\section{Band connectivity enforced by glide planes and screw axes}

A glide reflection or a twofold screw rotation, applied twice, moves a crystal by a lattice vector and, for spin $\tfrac12$, reverses the sign of the spinor. Its eigenvalues are therefore square roots of a Bloch phase, multiplied by $i$ for spin $\tfrac12$. For the lattices assumed below, in which that vector is primitive and perpendicular to the other primitive vectors, they have twice the period of the Brillouin zone. We derive from this that in such lattices bands are connected in pairs, that time reversal fixes a contact of spinless bands at the zone boundary, and that with time reversal spin-$\tfrac12$ bands are connected in fours, which in the absence of inversion can form the pattern called an hourglass.

\subsection{Premises and conventions}

We make the following assumptions.
\begin{enumerate}
\item The electrons are independent and have a Hermitian Hamiltonian $H$ that is invariant under a lattice of translations. One primitive vector is $a\hat{\mathbf x}$ and the others, if there are any, are perpendicular to it. Hence $(2\pi/a)\hat{\mathbf x}$ is a reciprocal lattice vector.
\item The states are spanned by a finite number of orthonormal localised orbitals per cell. Each symmetry operation maps an orbital to a finite combination of orbitals, and the hopping has finite range.
\item $H$ commutes with the operation $G=\{R\,|\,\tfrac a2\hat{\mathbf x}\}$, which sends $\mathbf r$ to $R\mathbf r+\tfrac a2\hat{\mathbf x}$. For a glide, $R(x,y,z)=(x,-y,z)$; for a screw, $R(x,y,z)=(x,-y,-z)$. In either case $R$ maps the lattice onto itself.
\item From Section~\ref{sec:tr} on, $H$ also commutes with time reversal.
\end{enumerate}

Operations act in the active sense. The translation by a lattice vector $\boldsymbol\ell$ and the operation $G$ are
\begin{equation}
(T_{\boldsymbol\ell}\psi)(\mathbf r)=\psi(\mathbf r-\boldsymbol\ell),\qquad
(G\psi)(\mathbf r)=U\,\psi\bigl(R^{-1}(\mathbf r-\tfrac a2\hat{\mathbf x})\bigr),
\label{eq:action}
\end{equation}
and we write $T$ for the translation by $a\hat{\mathbf x}$. For spinless particles $U=1$. For spin $\tfrac12$, a rotation by $\pi$ about the unit vector $\hat{\mathbf n}$ acts on the spin as
\begin{equation}
U=\exp\bigl(-\tfrac{i\pi}{2}\,\hat{\mathbf n}\cdot\boldsymbol\sigma\bigr)=-i\,\hat{\mathbf n}\cdot\boldsymbol\sigma ,
\label{eq:spin}
\end{equation}
where $\boldsymbol\sigma$ denotes the Pauli matrices. The screw has $\hat{\mathbf n}=\hat{\mathbf x}$. A reflection is the product of inversion, which leaves the spin unchanged, and a rotation by $\pi$ about the normal of the plane, so the glide has $\hat{\mathbf n}=\hat{\mathbf y}$. To treat both kinds of particle together, we put $U^2=\eta=\zeta^2$, with
\begin{equation}
(\eta,\zeta)=(1,1)\ \ \text{(spinless)},\qquad
(\eta,\zeta)=(-1,i)\ \ \text{(spin $\tfrac12$)}.
\label{eq:eta}
\end{equation}
The value $\eta=-1$ is the sign that a rotation by $2\pi$ carries in the double group.

From the orbitals $|\alpha\rangle$ of one cell we form the Bloch sums, with normalisation omitted,
\begin{equation}
|\alpha,\mathbf k\rangle=\sum_{\boldsymbol\ell}e^{i\mathbf k\cdot\boldsymbol\ell}\,T_{\boldsymbol\ell}|\alpha\rangle ,\qquad
T_{\boldsymbol\ell}|\alpha,\mathbf k\rangle=e^{-i\mathbf k\cdot\boldsymbol\ell}|\alpha,\mathbf k\rangle .
\label{eq:bloch}
\end{equation}
The phases contain lattice vectors and not the positions of the orbitals within the cell, so this basis is periodic in the reciprocal lattice. Equation~\eqref{eq:action} gives $GT_{\boldsymbol\ell}=T_{R\boldsymbol\ell}\,G$, which means that $G$ carries a state of wave vector $\mathbf k$ into one of wave vector $R\mathbf k$. Every point of the line $\mathbf k=k\hat{\mathbf x}$ is therefore invariant. On this line $H$ and $G$ are represented by a Hermitian matrix $H(k)$ and a unitary matrix $G(k)$. By the second premise their entries are finite Fourier sums, so both matrices are continuous, and
\begin{equation}
[H(k),G(k)]=0,\qquad H(k+2\pi/a)=H(k),\qquad G(k+2\pi/a)=G(k).
\label{eq:periodic}
\end{equation}

Let the bands be numbered in order of energy at each $k$. We call $N$ consecutive bands an \emph{isolated group} if none of them is degenerate with a band outside the group at any point of the line. The problem is to find which values of $N$ the symmetry permits and how the bands within a group are joined.

\subsection{The eigenvalues and their exchange}

Since $R^2=1$ and $R\hat{\mathbf x}=\hat{\mathbf x}$, two applications of $G$ send $\mathbf r$ to $\mathbf r+a\hat{\mathbf x}$ and multiply the spinor by $U^2$. Thus
\begin{equation}
G^2=\eta\,T,\qquad G(k)^2=\eta\,e^{-ika}.
\label{eq:square}
\end{equation}
Each eigenvalue of $G(k)$ is one of the two square roots
\begin{equation}
\gamma_s(k)=s\,\zeta\,e^{-ika/2},\qquad s=\pm1 .
\label{eq:eigen}
\end{equation}
We let $k$ run over the whole real axis, so that each $\gamma_s$ is a continuous function, and call the eigenspace of $\gamma_s(k)$ the sector $s$. Its projector is
\begin{equation}
\Pi_s(k)=\tfrac12\Bigl[1+\frac{G(k)}{\gamma_s(k)}\Bigr],
\label{eq:projector}
\end{equation}
because the ratio $G(k)/\gamma_s(k)$ equals $+1$ on that sector and $-1$ on the other. By Eq.~\eqref{eq:periodic}, $H(k)$ commutes with $\Pi_s(k)$, so that $\Pi_+H\Pi_-=H\Pi_+\Pi_-=0$. The Hamiltonian has no matrix element between the sectors, and its eigenstates can be given the label $s$.

When $k$ advances by $2\pi/a$, the matrix $G(k)$ returns to itself, whereas $e^{-ika/2}$ changes sign. Consequently
\begin{equation}
\gamma_s(k+2\pi/a)=\gamma_{-s}(k),\qquad \Pi_s(k+2\pi/a)=\Pi_{-s}(k).
\label{eq:exchange}
\end{equation}
One passage through the Brillouin zone exchanges the two sectors. The exchange comes from the half translation: a reflection or rotation without it squares to $\eta$ and has the constant eigenvalues $\pm\zeta$.

\subsection{Bands connect in pairs}

Let $P(k)$ project on the states of an isolated group of $N$ bands. It is the integral of $(z-H(k))^{-1}/2\pi i$ round a contour that encloses the levels of the group and no others. Because the group is isolated, the same contour serves in a neighbourhood of any given $k$, so $P(k)$ is continuous. It has the period of $H(k)$ and commutes with $G(k)$.

Suppose that $n_s(k)$ states of the group lie in sector $s$. Evaluating the trace in a basis of common eigenstates gives
\begin{equation}
\operatorname{tr}\bigl[P(k)G(k)\bigr]=\zeta\,e^{-ika/2}\,\bigl[n_+(k)-n_-(k)\bigr].
\label{eq:trace}
\end{equation}
The left side is continuous, so the integer $n_+-n_-$ is a continuous function of $k$ and hence a constant. The right side then changes sign under $k\to k+2\pi/a$, while the left side is periodic. Both sides must vanish, and
\begin{equation}
n_+=n_-,\qquad N=2n_+ .
\label{eq:even}
\end{equation}
An isolated group contains an even number of bands. In particular the lowest $m$ bands cannot be isolated when $m$ is odd, so bands $m$ and $m+1$ touch somewhere on the line.

To locate the contacts, order the energies of the group within each sector, $E_{s,1}(k)\le\dots\le E_{s,N/2}(k)$. These are the eigenvalues of $H(k)$ on the range of the continuous projector $P(k)\Pi_s(k)$, and so they are continuous. Equations~\eqref{eq:periodic} and \eqref{eq:exchange} give
\begin{equation}
E_{s,j}(k+2\pi/a)=E_{-s,j}(k).
\label{eq:monodromy}
\end{equation}
A branch followed through one zone ends where its partner of opposite $s$ began, and it closes on itself after two zones. The difference $\Delta_j=E_{+,j}-E_{-,j}$ obeys
\begin{equation}
\Delta_j(k+2\pi/a)=-\Delta_j(k),
\label{eq:delta}
\end{equation}
and by the intermediate value theorem it has a zero in every closed interval of length $2\pi/a$. If its zeros are simple, their number per Brillouin zone is odd. A perturbation that respects the premises and keeps the group isolated leaves Eq.~\eqref{eq:delta} intact. It can move a crossing along the line, but it cannot remove all of them. Time reversal has not been used so far.

\subsection{Time reversal}
\label{sec:tr}

Time reversal is the antiunitary operator $\Theta=K$ for spinless particles and $\Theta=i\sigma_yK$ for spin $\tfrac12$, where $K$ is complex conjugation in the position representation. In both cases $\Theta^2=\eta$. It commutes with every change of the spatial coordinates. It also commutes with $U$, because it reverses both $i$ and $\boldsymbol\sigma$ in Eq.~\eqref{eq:spin}. Hence it commutes with $T$ and with $G$.

We shall need Kramers' theorem in the following form. An antiunitary operator $A$ satisfies $\langle A\phi|A\psi\rangle=\langle\psi|\phi\rangle$. If $A^2=-1$ on a subspace that $A$ maps into itself, the choice $\phi=A\psi$ gives
\begin{equation}
\langle\psi|A\psi\rangle=\langle A^2\psi|A\psi\rangle=-\langle\psi|A\psi\rangle=0 .
\label{eq:kramers}
\end{equation}
The states $\psi$ and $A\psi$ are thus orthogonal. The orthogonal complement of this pair is again invariant, and repetition of the argument shows that the subspace has even dimension. If $A$ commutes with $H$, this applies to each energy level in the subspace.

Now let $\psi$ have wave vector $k$, energy $E$ and label $s$. Antilinearity conjugates the eigenvalues of $T$ and $G$, so $\Theta\psi$ has wave vector $-k$, the same energy, and
\begin{equation}
G\,\Theta\psi=\gamma_s(k)^*\,\Theta\psi=\gamma_{\eta s}(-k)\,\Theta\psi ,
\label{eq:conjugate}
\end{equation}
where we used $\zeta^*=\eta\zeta$. Since $\Theta$ preserves the energies and their order, it maps an isolated group onto itself, and
\begin{equation}
E_{s,j}(-k)=E_{\eta s,j}(k).
\label{eq:reversal}
\end{equation}

At $k=0$ and at $k=\pi/a$ the wave vectors $k$ and $-k$ are equivalent, so $\psi$ and $\Theta\psi$ belong to the same point of the zone. There $\Theta$ preserves each sector if $\gamma_s$ is real and exchanges the sectors if $\gamma_s$ is imaginary. Equation~\eqref{eq:eigen} gives the four cases:
\begin{center}
\begin{tabular}{lll}
\hline
 & $k=0$ & $k=\pi/a$\\
\hline
spinless & $\gamma_s=s$, sectors preserved & $\gamma_s=-is$, sectors exchanged\\
spin $\tfrac12$ & $\gamma_s=is$, sectors exchanged & $\gamma_s=s$, sectors preserved\\
\hline
\end{tabular}
\end{center}

\subsection{Spinless bands stick at the zone boundary}

For $\eta=1$ we apply first Eq.~\eqref{eq:monodromy} and then Eq.~\eqref{eq:reversal}:
\begin{equation}
E_{+,j}(\pi/a+q)=E_{-,j}(-\pi/a+q)=E_{-,j}(\pi/a-q).
\label{eq:stick}
\end{equation}
At $q=0$ the two energies coincide. The corresponding states have different eigenvalues of the unitary operator $G$ and are orthogonal, so every level at $k=\pi/a$ is at least doubly degenerate. Time reversal has fixed a zero of $\Delta_j$ at the zone boundary. Where the branches are differentiable, the derivative of Eq.~\eqref{eq:stick} shows that they meet with opposite slopes.

In a three-dimensional crystal the degeneracy extends away from the line. The antiunitary operator $G\Theta$ commutes with $H$, sends $\mathbf k$ to $-R\mathbf k$, and has the square
\begin{equation}
(G\Theta)^2=G^2\Theta^2=\eta^2T=T ,
\label{eq:gtheta}
\end{equation}
which equals $-1$ when $k_x=\pi/a$. For the screw, $-R\mathbf k=(-k_x,k_y,k_z)$, so $G\Theta$ leaves every point of the face $k_x=\pi/a$ invariant. For the glide, $-R\mathbf k=(-k_x,k_y,-k_z)$, so it leaves the line $k_x=\pi/a$, $k_z=0$ invariant. By Eq.~\eqref{eq:kramers} the levels on that face or line have even degeneracy. The sign $\eta$ has cancelled, and this statement holds for spin $\tfrac12$ as well.

\subsection{Spin-$\tfrac12$ bands form hourglasses}

For $\eta=-1$, Kramers' theorem applies to $\Theta$ itself, and the levels at both $k=0$ and $k=\pi/a$ consist of degenerate pairs. The table shows that the pairs are made differently at the two points. At $k=0$ the partners have opposite labels $s$. At $k=\pi/a$ they have the same label, so that Eq.~\eqref{eq:kramers} applies within each sector and $n_+$ is even. Together with Eq.~\eqref{eq:even} this gives
\begin{equation}
N=2n_+\in\{4,8,12,\dots\}.
\label{eq:four}
\end{equation}

Take the smallest group, $N=4$, with two branches in each sector. The two ways of pairing read
\begin{equation}
E_{+,j}(0)=E_{-,j}(0)\equiv\varepsilon_j,\qquad
E_{s,1}(\pi/a)=E_{s,2}(\pi/a)\equiv w_s .
\label{eq:pairs}
\end{equation}
The branch $E_{s,j}$ runs from $\varepsilon_j$ to $w_s$. Each Kramers pair at the zone centre therefore sends one member to each of the two pairs at the zone boundary: the bands exchange partners.

If $\varepsilon_1=\varepsilon_2$ or $w_+=w_-$, all four bands meet at one end of the interval. Otherwise $\varepsilon_1<\varepsilon_2$, and we may suppose $w_+>w_-$, since the opposite case follows by interchanging the labels. The branch $E_{-,1}$ joins the two lower pairs and $E_{+,2}$ joins the two upper pairs. For the remaining branches, the difference $F=E_{+,1}-E_{-,2}$ has the end values
\begin{equation}
F(0)=\varepsilon_1-\varepsilon_2<0,\qquad F(\pi/a)=w_+-w_->0 .
\label{eq:neck}
\end{equation}
By continuity $F$ vanishes at some $k_*$ with $0<k_*<\pi/a$. The two states at this point lie in different sectors, and no perturbation that commutes with $G$ couples them. Two outer branches enclosing two inner branches that cross form the \emph{hourglass}, and the crossing is its neck. Equation~\eqref{eq:reversal} places a second neck at $-k_*$.

Suppose that $H$ also commutes with an inversion $\mathcal I$. This operator reverses $\mathbf k$, commutes with $\Theta$ and has $\mathcal I^2=1$. The product $\mathcal I\Theta$ then leaves every $\mathbf k$ invariant and squares to $-1$, so each level has even degeneracy at every $k$. The four bands have at most two distinct energies. An hourglass with four distinct branches thus requires that inversion be absent.

These results restrict the filling of a band insulator, whose occupied bands must form an isolated group. Let there be $\nu$ electrons per cell. If $H$ does not involve the spin, each spinless band holds two electrons per cell, and Eq.~\eqref{eq:even} requires $\nu/2$ to be even. With spin--orbit coupling and time reversal, each band holds one, and Eq.~\eqref{eq:four} applies with $N=\nu$. In both cases a gap between occupied and empty bands requires $\nu$ to be a multiple of four.

\subsection{The zigzag chain of undimerised polyacetylene}

We model the carbon backbone as a planar zigzag chain of width $d$, with sites at
\begin{equation}
\mathbf r_n=\bigl(na/2,\;(-1)^nd/2,\;0\bigr).
\label{eq:sites}
\end{equation}
Each site carries one real $p_z$ orbital $|n\rangle$ and contributes one electron, so $\nu=2$. The chain is undimerised in the sense that every nearest-neighbour bond has the same hopping element $-t$, with $t>0$; the model has no longer-range hopping. The $2_1$ screw about the $x$ axis carries $\mathbf r_n$ to $\mathbf r_{n+1}$ and reverses the sign of a $p_z$ orbital.

Define the shift $D|n\rangle=|n+1\rangle$, and let $|A,k\rangle$ and $|B,k\rangle$ be the Bloch sums \eqref{eq:bloch} of $|0\rangle$ and $|1\rangle$. Then $D|A,k\rangle=|B,k\rangle$ and $D|B,k\rangle=e^{-ika}|A,k\rangle$, so that
\begin{equation}
D(k)=\begin{pmatrix}0&e^{-ika}\\1&0\end{pmatrix}.
\label{eq:shift}
\end{equation}
Its eigenvalues are $\pm e^{-ika/2}$, with eigenvectors $(1,\pm e^{ika/2})^{\mathsf T}/\sqrt2$.

\paragraph{Spinless bands.} Here $G=-D$, and the Hamiltonian is $H_0=-t(D+D^\dagger)=t(G+G^\dagger)$. In sector $s$ its eigenvalue is $t(\gamma_s+\gamma_s^*)$, or
\begin{equation}
E_s(k)=2st\cos(ka/2).
\label{eq:spinless}
\end{equation}
The two branches are exchanged by $k\to k+2\pi/a$, as Eq.~\eqref{eq:monodromy} demands. They meet at $k=\pi/a$, at zero energy, with slopes $-sta$.

\paragraph{Spin-$\tfrac12$ bands.} Now $G=(-D)(-i\sigma_x)=i\sigma_xD$. We add a spin-dependent hopping of strength $\lambda>0$:
\begin{equation}
H=-t(D+D^\dagger)+i\lambda\,\sigma_x(D-D^\dagger).
\label{eq:model}
\end{equation}
The new term is Hermitian and commutes with $G$. It commutes with $\Theta$, which reverses both $i$ and $\sigma_x$ and leaves $D$ unchanged. Inversion through the midpoint of a bond acts as $\mathcal I|n\rangle=-|1-n\rangle$ and interchanges $D$ and $D^\dagger$, so the new term is odd under it. The term thus describes surroundings that preserve the screw axis of the chain and remove its inversion centres.

The operators $H$, $G$ and $\sigma_x$ commute. In a state with $\sigma_x=\sigma=\pm1$ and $G=ise^{-ika/2}$, the shift has the eigenvalue $s\sigma e^{-ika/2}$. Substitution in Eq.~\eqref{eq:model} gives the four branches
\begin{equation}
\mathcal E_{s\sigma}(k)=2s\bigl[\lambda\sin(ka/2)-\sigma t\cos(ka/2)\bigr].
\label{eq:spinful}
\end{equation}
At $k=0$ they equal $-2s\sigma t$, so $\varepsilon_1=-2t$ and $\varepsilon_2=2t$, and each pair contains both values of $s$. At $k=\pi/a$ they equal $w_s=2s\lambda$, and each pair has a single value of $s$. This is the pattern of Eq.~\eqref{eq:pairs}. The inner branches are $E_{+,1}=\mathcal E_{++}$ and $E_{-,2}=\mathcal E_{-+}$. They are negatives of each other and cross at zero energy where $\tan(k_*a/2)=t/\lambda$, that is, at
\begin{equation}
k_*=\frac{\pi}{a}-\frac{2}{a}\arctan\frac{\lambda}{t}.
\label{eq:kstar}
\end{equation}
The outer branches lie there at $\pm4t\lambda/\sqrt{t^2+\lambda^2}$. As $\lambda\to0$, inversion is restored and the neck moves to the zone boundary, where it merges with the two Kramers pairs into a fourfold level.

\paragraph{Removing the screw.} Dimerisation is described by adding
\begin{equation}
V=-\delta\sum_n(-1)^n\bigl(|n+1\rangle\langle n|+|n\rangle\langle n+1|\bigr),\qquad 0<\delta<t .
\label{eq:dimer}
\end{equation}
This term preserves $T$, $\Theta$ and $\sigma_x$, but $GVG^{-1}=-V$. For given $\sigma$, the matrix of $H+V$ in the basis $A,B$ has zero diagonal and the off-diagonal element
\begin{equation}
h_\sigma(k)=-(t+\delta-i\sigma\lambda)-(t-\delta+i\sigma\lambda)\,e^{ika},
\label{eq:offdiag}
\end{equation}
so the energies are $\pm|h_\sigma(k)|$. As $k$ crosses the zone, the relative phase of the two terms takes every value, and the least value of $|h_\sigma|$ is the difference of their moduli. The gap between the two lower and the two upper bands is therefore
\begin{equation}
E_g=2\Bigl[\sqrt{(t+\delta)^2+\lambda^2}-\sqrt{(t-\delta)^2+\lambda^2}\,\Bigr].
\label{eq:gap}
\end{equation}
It equals $4\delta$ for $\lambda=0$, and it tends to zero with $\delta$ for every $\lambda$.

\paragraph{Numerical illustration.} We assume the round model parameters $a=0.25$~nm, $t=2.5$~eV and $\lambda=0.1$~eV; the numbers that follow belong to this model and are not data on polyacetylene. Without the spin-dependent term, the two bands \eqref{eq:spinless} start from $\pm 5$~eV at the zone centre and stick at $\pi/a=12.57$~nm$^{-1}$, with slopes of magnitude $ta=0.625$~eV\,nm. With that term, Eq.~\eqref{eq:spinful} gives the following energies in eV:
\begin{center}
\begin{tabular}{ccrrr}
\hline
$s$ & $\sigma$ & $k=0$ & $k=k_*$ & $k=\pi/a$\\
\hline
$+$ & $-$ & $5$ & $0.400$ & $0.200$\\
$-$ & $+$ & $5$ & $0$ & $-0.200$\\
$+$ & $+$ & $-5$ & $0$ & $0.200$\\
$-$ & $-$ & $-5$ & $-0.400$ & $-0.200$\\
\hline
\end{tabular}
\end{center}
The fourfold level at the zone boundary has split into two Kramers pairs $4\lambda=0.400$~eV apart. The neck lies at $k_*=0.9745\,\pi/a$, a distance $0.320$~nm$^{-1}$ inside the boundary. With $\nu=2$ the two lower bands are filled and touch the empty bands at the neck, so the chain with the screw axis has no gap. An assumed dimerisation $\delta=0.2$~eV removes the screw and divides the four bands into two isolated groups of two, separated by $E_g=0.7994$~eV.

Compared with the spinless bands $E_s$, which stick at zero energy at $k=\pi/a$, the spin-$\tfrac12$ branches $\mathcal E_{s\sigma}$ make their contact at that energy inside the zone. The figure shows both sets near the zone boundary for the undimerised chain, with $t=2.5$~eV and, for the spin-$\tfrac12$ branches, $\lambda=0.1$~eV. The inner branches $\mathcal E_{++}$ and $\mathcal E_{-+}$ cross at the neck $k_*=0.9745\,\pi/a$, and each then joins the outer branch of its own sector in a Kramers pair at $w_\pm=\pm0.200$~eV.

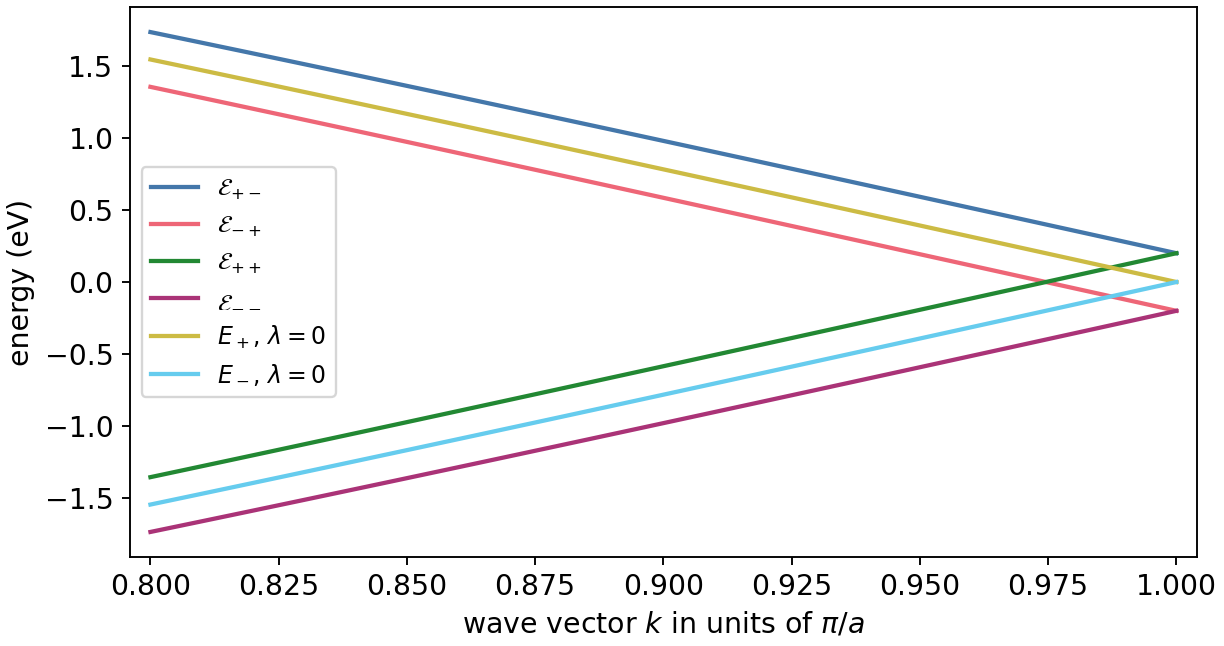

